# Margin comments on the collisional Child law at constant mean free path

The annotated result is

$$J=\frac23\left(\frac53\right)^{3/2}\varepsilon_0\sqrt{\frac{2e\lambda_i}{\pi M}}\;\frac{V_0^{3/2}}{s^{5/2}},\qquad \lambda_i\ll s .$$

It gives the ion current density $J$ through a planar sheath of thickness $s$ and voltage $V_0$, for ions of charge $e$, mass $M$ and mean free path $\lambda_i$. Each comment opens with the line it annotates.

**1. "Consider a collisional sheath in front of a cathode."**

Conventions. The coordinate $x$ runs from the sheath edge, $x=0$, to the cathode, $x=s$. With $\phi$ the electric potential, define $V(x)=\phi(0)-\phi(x)$, so that $V(0)=0$ and $V(s)=V_0>0$. The field $E=dV/dx$ is counted positive towards the cathode, and so is $J$.

Premises.

- (a) The sheath is planar and steady.
- (b) Singly charged positive ions supply all the space charge for $0<x<s$; the charge of electrons is left out.
- (c) Ionisation and ion loss inside the sheath are left out.
- (d) The gas molecules are at rest. An ion collides by charge exchange alone, with probability $d\ell/\lambda_i$ in a path element $d\ell$. The length $\lambda_i$ depends neither on speed nor on position.
- (e) After the exchange the new ion starts from rest.
- (f) The field at the sheath edge is zero, $E(0)=0$.
- (g) $\lambda_i\ll s$.

Premises (a) and (c) make $J$ independent of $x$: charge exchange replaces one ion by another at the same place, so it creates no net charge.

**2. "The ions drift with $u=\sqrt{2e\lambda_iE/(\pi M)}$."**

The speed $u$ needed here is defined by $J=enu$, where $n$ is the ion density. It therefore follows from a count of the ions present at $x$.

The ion flux $J/e$ crosses every plane. In a layer $dx'$ at $x'$ the fraction $dx'/\lambda_i$ of it undergoes exchange, so $J\,dx'/(e\lambda_i)$ new ions start from rest there per unit area and time. The fraction $e^{-(x-x')/\lambda_i}$ of these reaches $x$ without another collision. Energy conservation gives their speed at $x$,

$$v(x',x)=\sqrt{\frac{2e\,[V(x)-V(x')]}{M}} .$$

A stream of given flux contributes flux divided by speed to the density. Summing over the starting planes,

$$n(x)=\frac{J}{e\lambda_i}\int_0^x\frac{e^{-(x-x')/\lambda_i}}{v(x',x)}\,dx' .$$

Ions that entered at the edge and have not yet collided add a term with the factor $e^{-x/\lambda_i}$, which is dropped for $x\gg\lambda_i$. The bookkeeping closes, because the fluxes add up to the whole:

$$\int_0^x e^{-(x-x')/\lambda_i}\frac{dx'}{\lambda_i}+e^{-x/\lambda_i}=1 .$$

Now put $\ell=x-x'$. The exponential restricts the main contribution to $\ell$ of the order of $\lambda_i$. If the field changes little over that distance, $V(x)-V(x-\ell)\approx E(x)\,\ell$. Extending the upper limit to infinity adds a tail that again carries the factor $e^{-x/\lambda_i}$. Hence

$$n=\frac{J}{e\lambda_i}\sqrt{\frac{M}{2eE}}\int_0^\infty \ell^{-1/2}e^{-\ell/\lambda_i}\,d\ell
=\frac{J}{e}\sqrt{\frac{\pi M}{2e\lambda_iE}},$$

since the integral equals $\Gamma(1/2)\sqrt{\lambda_i}=\sqrt{\pi\lambda_i}$. Dividing $J/e$ by $n$ gives

$$u=\sqrt{\frac{2e\lambda_iE}{\pi M}} .$$

**3. "Here $u$ is the mean ion speed."**

The mean must be taken over the ions present in a volume, not over the ions that cross a plane. Averaging over crossings weights each speed by flux:

$$\int_0^\infty\sqrt{\frac{2eE\ell}{M}}\;e^{-\ell/\lambda_i}\frac{d\ell}{\lambda_i}=\sqrt{\frac{\pi e\lambda_iE}{2M}}=\frac{\pi}{2}\,u .$$

Inserting this larger speed in $J=enu$ would raise the predicted current by the factor $\pi/2$. The slow ions stay longer in a volume element, and the density counts them accordingly.

**4. "The local drift may be used when $\lambda_i\ll s$."**

The next term of the expansion shows what this condition does. Write $E'=dE/dx$. Then

$$V(x)-V(x-\ell)=E\ell\left(1-\frac{E'\ell}{2E}+\dots\right),$$

and the inverse square root contributes the factor $1+E'\ell/(4E)$. With the weight $\ell^{-1/2}e^{-\ell/\lambda_i}$ of comment 2, the mean of $\ell$ is $\lambda_i\Gamma(3/2)/\Gamma(1/2)=\lambda_i/2$. Therefore

$$n=\frac{J}{eu}\left(1+\frac{\lambda_iE'}{8E}+\dots\right).$$

For a field proportional to $x^{2/3}$, which comment 5 finds, $E'/E=2/(3x)$ and the bracket becomes $1+\lambda_i/(12x)$. The expansion parameter is thus $\lambda_i/x$, not $\lambda_i/s$. Premise (g) makes it small over most of the sheath, while the layer $x\lesssim\lambda_i$ next to the edge remains outside the local description. Comment 8 follows the effect of a changed field at the edge.

**5. "Poisson's equation then gives $E\propto x^{2/3}$."**

Abbreviate $K=\sqrt{2e\lambda_i/(\pi M)}$, so that $u=K\sqrt E$. Poisson's equation with premise (b) reads

$$\varepsilon_0\frac{dE}{dx}=en=\frac{J}{K\sqrt E}.$$

The sign is positive because $E$ points towards the cathode and positive charge makes it grow in that direction. Separate the variables and integrate from the edge, where $E=0$:

$$\int_0^{E}\sqrt{E_1}\,dE_1=\frac{J}{\varepsilon_0K}\int_0^x dx_1
\quad\Longrightarrow\quad \frac23E^{3/2}=\frac{Jx}{\varepsilon_0K}.$$

Thus

$$E(x)=\left(\frac{3Jx}{2\varepsilon_0K}\right)^{2/3}.$$

**6. "The density is infinite at the edge."**

From the field just found, $en=\varepsilon_0\,dE/dx=2\varepsilon_0E/(3x)$, which varies as $x^{-1/3}$. It diverges at $x=0$ because a uniform flux is being carried at a drift speed that tends to zero. The singularity is integrable:

$$\int_0^s en\,dx=\varepsilon_0E(s).$$

The total charge per unit area is finite, and the part of it within depth $x$ is the fraction $(x/s)^{2/3}$. The divergence comes from combining premise (f) with the local drift, and it lies in the layer that comment 4 excludes.

**7. "Integrating once more and solving for $J$ gives the law."**

With $V(0)=0$,

$$V(x)=\int_0^xE\,dx_1=\frac35\left(\frac{3J}{2\varepsilon_0K}\right)^{2/3}x^{5/3}=\frac35\,xE(x).$$

Set $x=s$ and $V=V_0$, multiply by $5/3$, and raise both sides to the power $3/2$:

$$\left(\frac{5V_0}{3}\right)^{3/2}=\frac{3J}{2\varepsilon_0K}\,s^{5/2}.$$

Solving for $J$,

$$J=\frac23\left(\frac53\right)^{3/2}\varepsilon_0K\,\frac{V_0^{3/2}}{s^{5/2}},$$

which is the annotated law once $K$ is written out.

The two numerical factors can be read separately at the cathode. The field there is $E(s)=5V_0/(3s)$, and the charge density is $2\varepsilon_0E(s)/(3s)$. Multiplying the latter by $u=K\sqrt{E(s)}$ gives

$$J=\frac{2\varepsilon_0K}{3s}\,E(s)^{3/2}.$$

The factor $2/3$ belongs to the slope of the field, and $(5/3)^{3/2}$ to the ratio of the cathode field to the mean field $V_0/s$.

The ion density falls towards the cathode while the field and the voltage rise, the field along a curve that flattens and the voltage along one that steepens. Each profile is plotted against $x/s$ and divided by its value at the cathode, so the curves are the same for every $V_0$, $s$ and $\lambda_i$ to which the law applies. They start at $x/s=$ 0.1, leaving out the region next to the sheath edge.

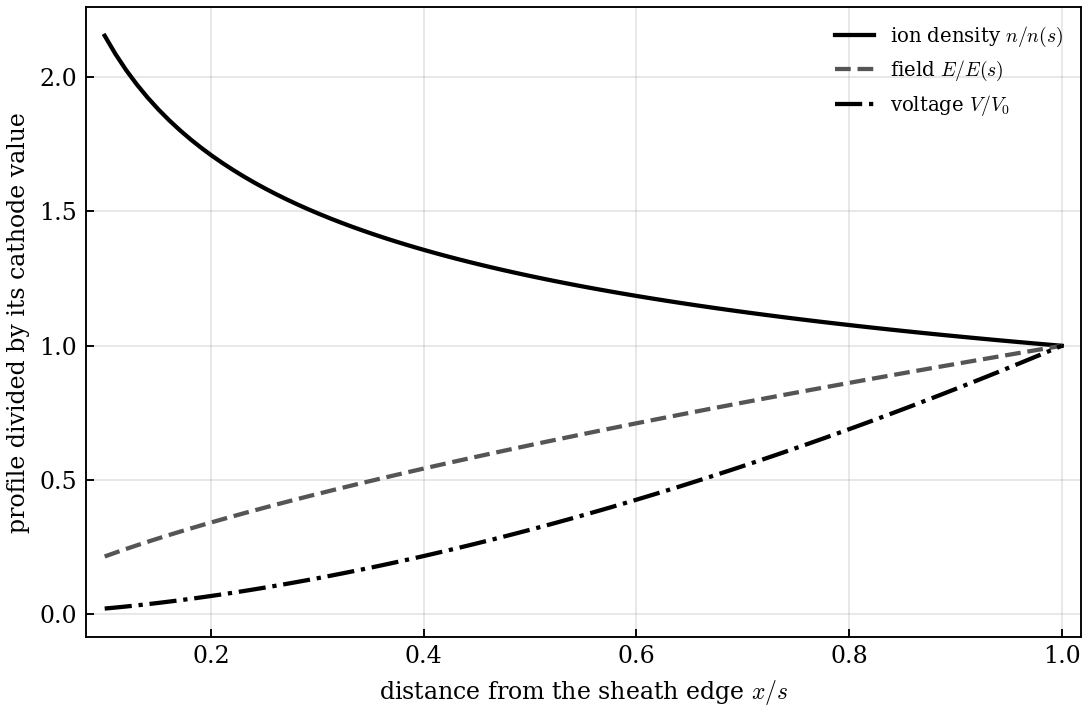

**8. "The field at the sheath edge is set to zero."**

Let it be $E_0>0$ instead, and keep the local drift. The integration of comment 5 then gives

$$E^{3/2}=\frac{3J}{2\varepsilon_0K}(x+x_0),\qquad x_0=\frac{2\varepsilon_0K}{3J}E_0^{3/2}.$$

The edge field acts as a shift of the origin by $x_0$. Integrating over the sheath,

$$V_0=\frac35\left(\frac{3J}{2\varepsilon_0K}\right)^{2/3}\left[(s+x_0)^{5/3}-x_0^{5/3}\right].$$

With $r=x_0/s$, and $J_0$ for the current density of the annotated law at the same $V_0$ and $s$,

$$\frac{J}{J_0}=\left[(1+r)^{5/3}-r^{5/3}\right]^{-3/2}=1-\frac52r+\dots$$

The leading change is linear in $r$ because $r^{5/3}$ vanishes faster than $r$. A shift that is a fixed multiple of $\lambda_i$ therefore changes $J$ by a fraction that vanishes with $\lambda_i/s$.

**9. "For long mean free paths the collisionless law is recovered."**

It is not recovered from this formula. Without collisions, and for ions starting from rest at a plane of zero field, Child's law is

$$J_C=\frac49\,\varepsilon_0\sqrt{\frac{2e}{M}}\,\frac{V_0^{3/2}}{s^2}.$$

Division gives

$$\frac{J}{J_C}=\frac32\left(\frac53\right)^{3/2}\sqrt{\frac{\lambda_i}{\pi s}} .$$

This ratio grows without bound as $\lambda_i/s$ grows, whereas a passage to free flight would require it to approach 1. The expansion of comment 2 assumed many free paths between the edge and $x$, so the formula carries no information about the opposite limit.

**10. "The sheath thickness depends weakly on pressure."**

Solve the law for the thickness:

$$s=\left[\frac23\left(\frac53\right)^{3/2}\frac{\varepsilon_0K\,V_0^{3/2}}{J}\right]^{2/5}.$$

Since $K\propto\lambda_i^{1/2}$, this gives $s\propto\lambda_i^{1/5}$ at fixed $J$ and $V_0$. For an ideal gas of fixed temperature and a constant cross section, $\lambda_i\propto1/p$, where $p$ is the pressure. Doubling the pressure then multiplies $s$ by $2^{-1/5}=$ 0.871. At fixed $V_0$ and $s$, by contrast, $J\propto p^{-1/2}$.

**11. "The ions reach the cathode with little of the sheath voltage."**

An ion arriving at the cathode had its last exchange at a distance $\ell$ with probability $e^{-\ell/\lambda_i}d\ell/\lambda_i$, apart from the term in $e^{-s/\lambda_i}$. To leading order in $\lambda_i/s$ it brings the energy $eE(s)\ell$. The mean energy per arriving ion is therefore

$$\bar W=eE(s)\lambda_i=\frac53\,\frac{\lambda_i}{s}\,eV_0 .$$

This mean is taken over arrivals, so the flux weighting of comment 3 is the appropriate one here.

**12. "Example: the cathode sheath of a CO₂ glow discharge."**

A doped silicon wafer forms the cathode surface in CO₂ at 60 Pa and 300 K. The sheath voltage is 300 V and the thickness is 4 mm. The model ion is CO₂⁺ with mass 44 amu, and its charge-exchange cross section is an assumed constant, $\sigma=$ 0.5 nm². Premises (a) to (g) are applied to this model.

The ideal-gas law gives the molecular density $n_g=p/(k_BT)=$ 1.45 × 10²² m⁻³. The mean free path is

$$\lambda_i=\frac{1}{n_g\sigma},$$

that is, 0.138 mm, so $\lambda_i/s=$ 0.0345. At the cathode the density correction $\lambda_i/(12s)$ of comment 4 is 0.00288.

The remaining quantities follow from the formulas above:

| Quantity | Formula | Value |
|---|---|---|
| Cathode field | $E(s)=5V_0/(3s)$ | 125 kV/m |
| Drift speed at the cathode | $u=K\sqrt{E(s)}$ | 4.91 km/s |
| Ion density at the cathode | $n=J/(eu)$ | 1.15 × 10¹⁵ m⁻³ |
| Mean arrival energy | $\bar W=eE(s)\lambda_i$ | 17.3 eV |

Premise (d) can be compared with the gas temperature. The energy gained over one mean free path, $eE(x)\lambda_i=\bar W(x/s)^{2/3}$, exceeds $k_BT$ beyond the depth $x_T=s(k_BT/\bar W)^{3/2}=$ 0.232 µm. This depth is smaller than $\lambda_i$, so it lies within the edge layer of comment 4.

An edge field that produces the shift $x_0=\lambda_i$ in comment 8 would lower the current density by 7.7 percent. With zero edge field, the law gives the model's ion current density as

$$J=\frac23\left(\frac53\right)^{3/2}\varepsilon_0K\frac{V_0^{3/2}}{s^{5/2}},$$

with the value **0.905 A/m²**.